\section*{Growth rate from a chlorosilane with HCl back-reaction and counter-diffusion}

I want the silicon deposition flux \(J\) in terms of bulk gas concentrations. The surface rate law contains the concentrations at the wafer, and these depend on \(J\) itself: the precursor is depleted there and the released HCl accumulates. I therefore write one balance for each of the two gases and eliminate both surface values.

\subsection*{Reaction, notation and signs}

For a chlorosilane with \(n\) chlorine atoms per molecule, the overall reaction in hydrogen is
\begin{equation}
\mathrm{SiH}_{4-n}\mathrm{Cl}_n+(n-2)\,\mathrm{H_2}\rightleftharpoons \mathrm{Si(s)}+n\,\mathrm{HCl}.
\label{eq:reaction}
\end{equation}
The hydrogen count on the left is \((4-n)+2(n-2)=n\), which matches the right. A negative coefficient of hydrogen means that hydrogen is released. For trichlorosilane, \(n=3\), and one hydrogen molecule is consumed per silicon atom deposited.

I use number concentrations (molecules per volume) and number fluxes (particles per area and time). The symbols are:
\begin{itemize}
\item \(C_{\mathrm{Si}}\) and \(C_{\mathrm{HCl}}\): precursor and HCl concentrations in the bulk gas;
\item \(C_{\mathrm{Si},s}\) and \(C_{\mathrm{HCl},s}\): the same concentrations in the gas at the wafer surface;
\item \(J\): net number of silicon atoms added to the solid per area and time, positive for growth and negative for etching;
\item \(k_f\) and \(k_r\): forward and reverse surface rate coefficients, both with the dimension of a velocity;
\item \(h_{\mathrm{Si}}\) and \(h_{\mathrm{HCl}}\): mass-transfer coefficients of the two gases, also velocities.
\end{itemize}
All four coefficients are positive, and the bulk concentrations are non-negative.

\subsection*{Premises}

\begin{enumerate}
\item The state is steady, and the problem is one-dimensional along the wafer normal.
\item Between bulk gas and wafer lies a stagnant film of thickness \(\delta\), at uniform pressure and at the wafer temperature. No reaction takes place inside it.
\item Precursor and HCl are dilute in hydrogen. Each obeys Fick's law with its own constant diffusivity \(D_i\), and the hydrogen concentration is treated as constant.
\item Reaction (\ref{eq:reaction}) is the sole source and sink of both gases at the surface. It keeps its stoichiometry in both directions, and the surface stores no silicon or chlorine.
\item At the fixed temperature and hydrogen concentration, the net surface rate is linear:
\begin{equation}
J=k_f C_{\mathrm{Si},s}-k_r C_{\mathrm{HCl},s}.
\label{eq:surface}
\end{equation}
\end{enumerate}
Premise 5 is a model of the kinetics. I return below to what equilibrium demands of \(k_r\).

\subsection*{Transport through the film}

Let \(z\) be the distance from the growing surface, with \(z=0\) at the wafer and \(z=\delta\) at the edge of the bulk gas. Fluxes are taken relative to the surface. In the steady state without gas-phase reaction, the flux of species \(i\) does not vary with \(z\). Fick's law with constant \(D_i\) then gives
\begin{equation}
\frac{d}{dz}\left(D_i\frac{dc_i}{dz}\right)=0 ,
\end{equation}
so \(c_i\) is linear in \(z\). The end values \(c_i(0)=C_{i,s}\) and \(c_i(\delta)=C_i\) fix the line:
\begin{equation}
c_i(z)=C_{i,s}+(C_i-C_{i,s})\frac{z}{\delta}.
\end{equation}
Diffusion runs down the gradient. The flux towards the wafer, which is the direction of decreasing \(z\), is therefore \(+D_i\,dc_i/dz\), or
\begin{equation}
\phi_i=h_i\,(C_i-C_{i,s}),\qquad h_i=\frac{D_i}{\delta}.
\label{eq:film}
\end{equation}

I check what the dilute-gas premise removes. Reaction (\ref{eq:reaction}) changes the number of gas molecules, so there is a net flow through the film. With fluxes towards the wafer counted positive, the total is
\begin{equation}
\phi_{\mathrm{tot}}=J+(n-2)J-nJ=-J .
\end{equation}
A species with mole fraction \(x_i\) is carried along at the rate \(x_i\phi_{\mathrm{tot}}\). Subtracting this from its full flux leaves the part that diffusion must supply:
\begin{equation}
D_{\mathrm{Si}}\frac{dc_{\mathrm{Si}}}{dz}=J\,(1+x_{\mathrm{Si}}),\qquad
D_{\mathrm{HCl}}\frac{dc_{\mathrm{HCl}}}{dz}=-nJ\left(1-\frac{x_{\mathrm{HCl}}}{n}\right).
\label{eq:stefan}
\end{equation}
The dropped terms, relative to those kept, are \(x_{\mathrm{Si}}\) and \(x_{\mathrm{HCl}}/n\). Premise 3 sets both to zero beside 1.

\subsection*{The two surface balances}

Each deposited silicon atom consumes one precursor molecule. The precursor flux towards the wafer thus equals \(J\), and (\ref{eq:film}) gives
\begin{equation}
h_{\mathrm{Si}}\,(C_{\mathrm{Si}}-C_{\mathrm{Si},s})=J .
\label{eq:balSi}
\end{equation}
Each deposited silicon atom also releases \(n\) molecules of HCl. In the steady state these leave through the film, against the incoming precursor. The outward flux is \(-\phi_{\mathrm{HCl}}\), so
\begin{equation}
h_{\mathrm{HCl}}\,(C_{\mathrm{HCl},s}-C_{\mathrm{HCl}})=nJ .
\label{eq:balHCl}
\end{equation}
Solving each balance for its surface value, I get
\begin{equation}
C_{\mathrm{Si},s}=C_{\mathrm{Si}}-\frac{J}{h_{\mathrm{Si}}},\qquad
C_{\mathrm{HCl},s}=C_{\mathrm{HCl}}+\frac{nJ}{h_{\mathrm{HCl}}}.
\label{eq:surfvals}
\end{equation}
During growth the surface gas is poorer in precursor and richer in HCl than the bulk gas. Both changes lower the net rate. For etching, \(J<0\) and both differences change sign; the same equations hold.

\subsection*{Elimination}

I insert (\ref{eq:surfvals}) into the rate law (\ref{eq:surface}):
\begin{equation}
J=k_f\left(C_{\mathrm{Si}}-\frac{J}{h_{\mathrm{Si}}}\right)-k_r\left(C_{\mathrm{HCl}}+\frac{nJ}{h_{\mathrm{HCl}}}\right).
\end{equation}
Multiplying out gives
\begin{equation}
J=k_fC_{\mathrm{Si}}-k_rC_{\mathrm{HCl}}-\frac{k_f}{h_{\mathrm{Si}}}J-\frac{nk_r}{h_{\mathrm{HCl}}}J .
\end{equation}
I move the terms in \(J\) to the left and name their common factor:
\begin{equation}
J\,\Delta=k_fC_{\mathrm{Si}}-k_rC_{\mathrm{HCl}},\qquad
\Delta=1+\frac{k_f}{h_{\mathrm{Si}}}+\frac{nk_r}{h_{\mathrm{HCl}}}.
\end{equation}
Since \(\Delta>1\), I may divide by it. The result is
\begin{equation}
\boxed{\,J=\frac{k_fC_{\mathrm{Si}}-k_rC_{\mathrm{HCl}}}{1+\dfrac{k_f}{h_{\mathrm{Si}}}+\dfrac{nk_r}{h_{\mathrm{HCl}}}}\,}
\label{eq:result}
\end{equation}
with bulk concentrations in the numerator. The stoichiometric number \(n\) enters the denominator through the HCl that must diffuse away. It does not multiply the bulk term \(k_rC_{\mathrm{HCl}}\), because (\ref{eq:surface}) counts silicon atoms.

If the solid contains \(N_s\) silicon atoms per volume and every deposited atom joins a dense film, a thickness \(G\,dt\) takes up \(N_sG\,dt\) atoms per area. The growth rate is therefore
\begin{equation}
G=\frac{J}{N_s}.
\label{eq:growth}
\end{equation}

\subsection*{Are the surface concentrations admissible?}

A solution with a negative concentration would be useless, so I put (\ref{eq:result}) back into (\ref{eq:surfvals}). For the precursor, the term \(k_fC_{\mathrm{Si}}/h_{\mathrm{Si}}\) cancels and leaves
\begin{equation}
C_{\mathrm{Si},s}=\frac{1}{\Delta}\left[C_{\mathrm{Si}}\left(1+\frac{nk_r}{h_{\mathrm{HCl}}}\right)+\frac{k_r}{h_{\mathrm{Si}}}C_{\mathrm{HCl}}\right].
\label{eq:CsSi}
\end{equation}
For HCl, the term \(nk_rC_{\mathrm{HCl}}/h_{\mathrm{HCl}}\) cancels in the same way:
\begin{equation}
C_{\mathrm{HCl},s}=\frac{1}{\Delta}\left[C_{\mathrm{HCl}}\left(1+\frac{k_f}{h_{\mathrm{Si}}}\right)+\frac{nk_f}{h_{\mathrm{HCl}}}C_{\mathrm{Si}}\right].
\label{eq:CsHCl}
\end{equation}
Every term is non-negative, so both surface concentrations are admissible for all non-negative bulk values. With \(C_{\mathrm{Si}}>0\), (\ref{eq:CsSi}) is positive, and (\ref{eq:balSi}) then gives the bound \(J<h_{\mathrm{Si}}C_{\mathrm{Si}}\).

Equation (\ref{eq:CsHCl}) also shows that HCl is present at the surface when none is fed. With \(C_{\mathrm{HCl}}=0\), its surface concentration is \(nk_fC_{\mathrm{Si}}/(h_{\mathrm{HCl}}\Delta)\), and the back-reaction still slows growth.

\subsection*{Reading the formula as resistances}

Let \(q=k_r/k_f\), a pure number. Dividing numerator and denominator of (\ref{eq:result}) by \(k_f\) gives
\begin{equation}
J=\frac{C_{\mathrm{Si}}-q\,C_{\mathrm{HCl}}}{\dfrac{1}{k_f}+\dfrac{1}{h_{\mathrm{Si}}}+\dfrac{nq}{h_{\mathrm{HCl}}}} .
\label{eq:resist}
\end{equation}
The numerator is a driving concentration. The three terms below it are resistances in series: surface reaction, precursor supply and HCl removal. The last carries \(n\) because \(n\) molecules must leave per silicon atom, and \(q\) because a rise in surface HCl by one unit offsets \(q\) units of precursor.

Three consequences follow.

\emph{Sign.} The denominator is positive. Growth requires \(C_{\mathrm{Si}}>qC_{\mathrm{HCl}}\), and etching requires the reverse. The mass-transfer coefficients do not shift this boundary, since the concentration differences across the film vanish at \(J=0\).

\emph{Fast transport.} If both \(h_{\mathrm{Si}}\) and \(h_{\mathrm{HCl}}\) tend to infinity, then \(J\to k_fC_{\mathrm{Si}}-k_rC_{\mathrm{HCl}}\). This is the surface law evaluated with bulk concentrations.

\emph{Fast surface reaction.} If \(k_f\) tends to infinity at fixed \(q\), the first resistance vanishes:
\begin{equation}
J\to\frac{C_{\mathrm{Si}}-q\,C_{\mathrm{HCl}}}{1/h_{\mathrm{Si}}+nq/h_{\mathrm{HCl}}} .
\label{eq:fast}
\end{equation}
The limit is smaller than \(h_{\mathrm{Si}}C_{\mathrm{Si}}\) for \(q>0\) and \(C_{\mathrm{Si}}>0\). A fast reversible reaction does not empty the surface gas of precursor; it holds the ratio \(C_{\mathrm{Si},s}/C_{\mathrm{HCl},s}\) at \(q\).

The resistances also give the sensitivities. For \(J\neq0\), with all other quantities fixed, differentiation of (\ref{eq:result}) yields
\begin{equation}
\frac{\partial\ln|J|}{\partial\ln h_{\mathrm{Si}}}=\frac{k_f/h_{\mathrm{Si}}}{\Delta},\qquad
\frac{\partial\ln|J|}{\partial\ln h_{\mathrm{HCl}}}=\frac{nk_r/h_{\mathrm{HCl}}}{\Delta}.
\label{eq:sens}
\end{equation}
These are the shares of the two transport terms in the total resistance. The surface reaction has the remaining share \(1/\Delta\). As both \(h_i\) vary as \(1/\delta\), the logarithmic sensitivity to film thickness is minus the sum of the two expressions in (\ref{eq:sens}).

\subsection*{What equilibrium demands of \(k_r\)}

For ideal gases and pure solid silicon, equilibrium of (\ref{eq:reaction}) with \(n=3\) requires
\begin{equation}
\frac{C_{\mathrm{HCl}}^3}{C_{\mathrm{Si}}\,C_{\mathrm{H_2}}}=K_c ,
\label{eq:equil}
\end{equation}
where \(K_c\) depends on temperature. The linear law has zero rate where \(k_fC_{\mathrm{Si}}=k_rC_{\mathrm{HCl}}\). Let \(C_e\) be the HCl concentration at an equilibrium state. Substituting the precursor concentration from (\ref{eq:equil}) gives
\begin{equation}
k_r=\frac{k_f\,C_e^2}{K_c\,C_{\mathrm{H_2}}} .
\end{equation}
A constant \(k_r\) therefore matches equilibrium at one non-zero HCl concentration for given temperature and hydrogen concentration. To match it at every HCl concentration, I can replace the reverse term by a third-order one:
\begin{equation}
J=k_fC_{\mathrm{Si},s}-\kappa\,C_{\mathrm{HCl},s}^3,\qquad \kappa=\frac{k_f}{K_cC_{\mathrm{H_2}}} .
\label{eq:cubic}
\end{equation}
The balances (\ref{eq:balSi}) and (\ref{eq:balHCl}) do not involve the rate law and remain valid. Writing \(\kappa C_{\mathrm{HCl},s}^3=k_rC_{\mathrm{HCl},s}\) with
\begin{equation}
k_r=\kappa\,C_{\mathrm{HCl},s}^2 ,
\label{eq:secant}
\end{equation}
I recover (\ref{eq:result}) by the same algebra. It is now an implicit equation, because \(k_r\) contains the surface concentration and hence \(J\).

The implicit equation has one admissible solution. Define
\begin{equation}
g(J)=J-k_f\left(C_{\mathrm{Si}}-\frac{J}{h_{\mathrm{Si}}}\right)+\kappa\left(C_{\mathrm{HCl}}+\frac{3J}{h_{\mathrm{HCl}}}\right)^3 .
\end{equation}
Admissible fluxes run from \(-h_{\mathrm{HCl}}C_{\mathrm{HCl}}/3\), where the surface HCl vanishes, to \(h_{\mathrm{Si}}C_{\mathrm{Si}}\), where the surface precursor vanishes. At the lower end \(g\le0\), and at the upper end \(g\ge0\). Its derivative is at least \(1+k_f/h_{\mathrm{Si}}\), so \(g\) increases strictly and has a single zero in this range.

The response to added HCl differs between the two laws even when they share the same surface state. From (\ref{eq:result}) with constant \(k_r\),
\begin{equation}
\frac{\partial J}{\partial C_{\mathrm{HCl}}}=-\frac{k_r}{\Delta}.
\label{eq:slope1}
\end{equation}
Implicit differentiation of \(g=0\), followed by use of (\ref{eq:secant}), gives for the third-order law
\begin{equation}
\frac{\partial J}{\partial C_{\mathrm{HCl}}}=-\frac{3k_r}{1+k_f/h_{\mathrm{Si}}+9k_r/h_{\mathrm{HCl}}} .
\label{eq:slope3}
\end{equation}
The 9 is the product of the reaction order 3 and \(n=3\). The ratio of (\ref{eq:slope3}) to (\ref{eq:slope1}) lies between 1 and 3. A coefficient \(k_r\) that reproduces the growth rate at one gas composition thus underestimates the response to added HCl if the reverse reaction is of third order.

\subsection*{Numerical illustration: trichlorosilane at 1100 \(^\circ\)C}

I take \(n=3\), a total pressure of 100 kPa, and bulk mole fractions of 1\,\% SiHCl\(_3\) and 0.5\,\% HCl in hydrogen. The following are assumed parameters of a model reactor and film:
\begin{itemize}
\item film thickness \(\delta\): 5 mm;
\item diffusivities \(D_{\mathrm{Si}}\) and \(D_{\mathrm{HCl}}\): 4 and 10 \(\mathrm{cm^2/s}\);
\item rate coefficients \(k_f\) and \(k_r\), the latter constant: 20 and 4 cm/s;
\item atomic density \(N_s\) of the solid: 5 × 10²² \(\mathrm{cm^{-3}}\).
\end{itemize}
The fluxes and rates below are those of this model.

The ideal-gas law at 1373.2 K gives a total concentration \(p/(k_BT)\) of 5.27 × 10¹⁸ \(\mathrm{cm^{-3}}\). The bulk concentrations are then 5.27 × 10¹⁶ \(\mathrm{cm^{-3}}\) for SiHCl\(_3\) and 2.64 × 10¹⁶ \(\mathrm{cm^{-3}}\) for HCl. From \(h_i=D_i/\delta\), the transfer coefficients are 8 cm/s for SiHCl\(_3\) and 20 cm/s for HCl.

The two transport terms in the denominator are \(k_f/h_{\mathrm{Si}}\) = 2.50 and \(3k_r/h_{\mathrm{HCl}}\) = 0.600, so \(\Delta\) = 4.10. Equation (\ref{eq:result}) gives a flux \(J\) of 2.32 × 10¹⁷ \(\mathrm{cm^{-2}\,s^{-1}}\), and (\ref{eq:growth}) turns it into a growth rate of 46.3 nm/s.

As a check, (\ref{eq:surfvals}) gives surface concentrations of 2.38 × 10¹⁶ \(\mathrm{cm^{-3}}\) for SiHCl\(_3\) and 6.11 × 10¹⁶ \(\mathrm{cm^{-3}}\) for HCl. Inserted into (\ref{eq:surface}), they return the same \(J\). The surface gas holds more HCl than SiHCl\(_3\), although the bulk gas holds less. The dropped flow terms of (\ref{eq:stefan}), evaluated with these profiles, are at most 1\,\% for SiHCl\(_3\) and 0.386\,\% for HCl, relative to the diffusive terms kept.

The growth-rate curves of the linear and third-order laws cross at 0.5\,\% HCl in the bulk gas, where the third-order curve falls more steeply. They are plotted against the bulk HCl mole fraction at 1\,\% SiHCl\(_3\), with temperature, pressure, \(k_f\), film thickness and diffusivities as above; \(k_r\) is constant in the linear law, and \(\kappa\) is fixed by (\ref{eq:secant}) at the surface state just found. The third-order law passes from growth to etching at 1.89\,\% HCl, where the linear law still predicts growth.

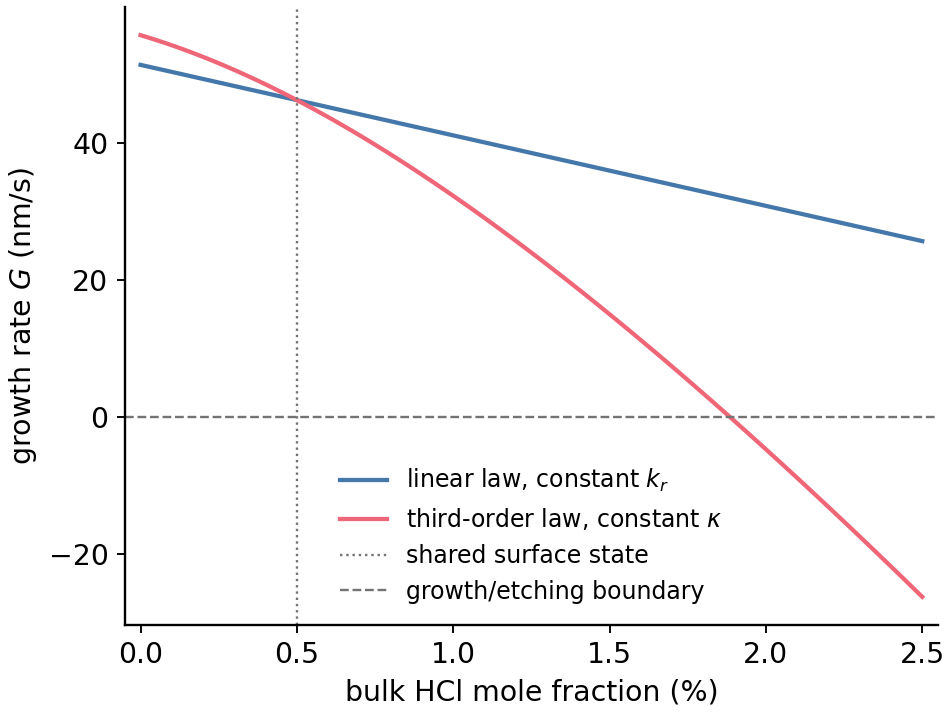

Of the total resistance, precursor supply has the share 0.610, HCl removal 0.146 and the surface reaction 0.244. Had I set the surface HCl concentration equal to its bulk value, the last term of \(\Delta\) would be missing and the growth rate would come out as 54.3 nm/s. Counter-diffusion of HCl thus lowers the model's growth rate by 14.6\,\%.